## Germanium content of the oxide during condensation

**Problem.** A Si$_{1-x}$Ge$_x$ layer with initial Ge fraction $x_0$ = 0.5 lies on an inert insulator and is oxidised at 950 °C. Model the alloy as a uniform, unstrained ideal solution and the oxide as an ideal mixture of SiO$_2$ and GeO$_2$ with GeO$_2$ mole fraction $y$. Each increment of oxide forms in equilibrium with the alloy and exchanges no atoms afterwards; nothing evaporates. For the reaction

$$\mathrm{GeO_2+Si\rightarrow SiO_2+Ge}$$

assume a standard molar free energy $\Delta G^\circ$ = −350 kJ/mol at this temperature, referred to the pure diamond-structure elements and the pure amorphous oxides. Assume also an oxide density $n_{\rm ox}$ = 2 × 10²² formula units per cm³.

(a) Derive the equilibrium relation between $y$ and $x$.

(b) Find $y$ and the Ge concentration in the first oxide formed.

(c) What fraction of the Ge is lost to the oxide when the alloy has been enriched to $x_1$ = 0.8?

(d) At what Si fraction of the alloy does $y$ reach $y_*$ = 0.01?

**Solution.**

(a) In an ideal mixture a component of mole fraction $c_i$ has the chemical potential $\mu_i=\mu_i^\circ+RT\ln c_i$, where $R$ is the gas constant and $T$ the absolute temperature. The fractions are $1-x$ for Si, $x$ for Ge, $1-y$ for SiO$_2$ and $y$ for GeO$_2$. Advancing the reaction by $d\xi$ moles at fixed temperature, pressure and oxygen content changes the Gibbs energy according to

$$\frac{dG}{d\xi}=\mu_{\rm SiO_2}+\mu_{\rm Ge}-\mu_{\rm GeO_2}-\mu_{\rm Si}=\Delta G^\circ+RT\ln\frac{x(1-y)}{(1-x)y}.$$

This derivative increases with $\xi$, so its zero is the minimum of $G$. There

$$\boxed{\frac{y}{1-y}=\kappa\,\frac{x}{1-x}},\qquad \kappa=\exp\frac{\Delta G^\circ}{RT}.$$

Solving for $y$ gives

$$y=\frac{\kappa x}{1-x+\kappa x}.$$

Since $\Delta G^\circ<0$, we have $\kappa<1$ and $y<x$: the oxide is poorer in Ge than the alloy, and oxidation enriches the alloy.

(b) At $T$ = 1223.15 K,

$RT$ = (8.314 J mol⁻¹ K⁻¹)(1223.15 K) = 10.17 kJ/mol.

Hence $\Delta G^\circ/RT$ = −34.42 and $\kappa$ = 1.13 × 10⁻¹⁵. At $x=x_0$ the model oxide has $y$ = 1.13 × 10⁻¹⁵, and its Ge concentration is $y\,n_{\rm ox}$ = 2.26 × 10⁷ cm⁻³.

(c) Let $N_{\rm Si}$ and $N_{\rm Ge}$ be the amounts left in the alloy, with ratio $r=N_{\rm Ge}/N_{\rm Si}=x/(1-x)$. Each oxide increment removes Ge and Si in the ratio $y/(1-y)$, so

$$\frac{dN_{\rm Ge}}{dN_{\rm Si}}=\kappa\frac{N_{\rm Ge}}{N_{\rm Si}}
\quad\Longrightarrow\quad
\frac{N_{\rm Ge}}{N_{\rm Ge,0}}=s^{\kappa},\qquad s=\frac{N_{\rm Si}}{N_{\rm Si,0}},$$

where the subscript 0 marks initial values. It follows that $r/r_0=s^{\kappa-1}$. Eliminating $s$ at the final ratio $r_1$ gives the lost fraction of Ge,

$$L=1-s^\kappa=1-e^{-u},\qquad u=\frac{\kappa}{1-\kappa}\ln\frac{r_1}{r_0}.$$

Here $r_1/r_0$ = 4 and $u$ = 1.57 × 10⁻¹⁵. Because $u-u^2/2<L<u$, we may set $L=u$ with a relative error of order $u$. The fraction of Si remaining is $s=(r_0/r_1)^{1/(1-\kappa)}$ = 0.250. The model layer thus gives up 75 % of its Si to the oxide while losing a fraction 1.57 × 10⁻¹⁵ of its Ge.

(d) Solving the boxed relation for the Si fraction at $y=y_*$ gives

$$1-x_*=\frac{\kappa(1-y_*)}{y_*+\kappa(1-y_*)},$$

so $1-x_*$ = 1.12 × 10⁻¹³. Since $y$ increases with $x$, the GeO$_2$ fraction of the newly formed oxide stays below 0.01 until the Si fraction of the model alloy has fallen to this value.

Solving the boxed relation at $y=y_*$ amounts to finding where the curve of $y$ against the Si fraction $1-x$ crosses the horizontal line in the plot, drawn at 950 °C for the assumed $\Delta G^\circ$ = −350 kJ/mol and for values 50 kJ/mol above and below it. Each curve follows $y\approx\kappa/(1-x)$ for $\kappa\ll 1-x\ll 1$ and approaches 1 only when the Si fraction falls below $\kappa$. Each step in $\Delta G^\circ$ moves the crossing by a factor of about 140, but in all three cases the alloy is almost pure Ge before $y$ reaches $y_*$.

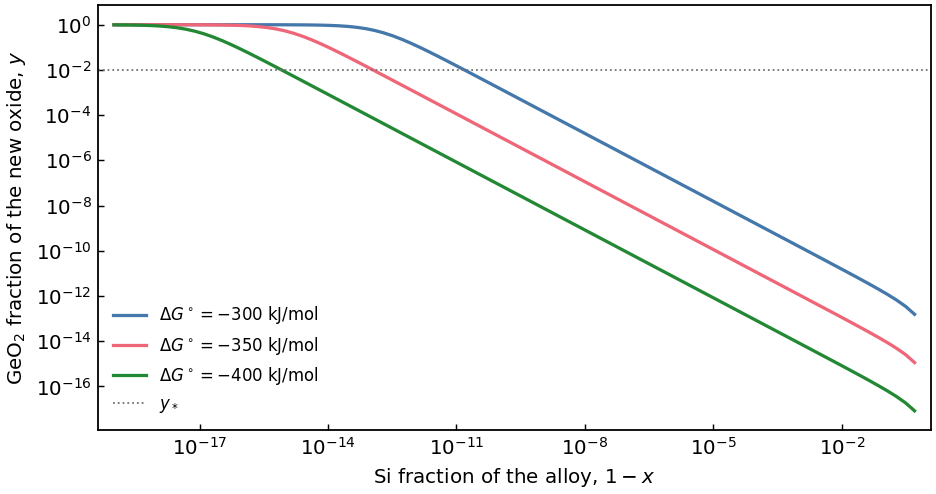

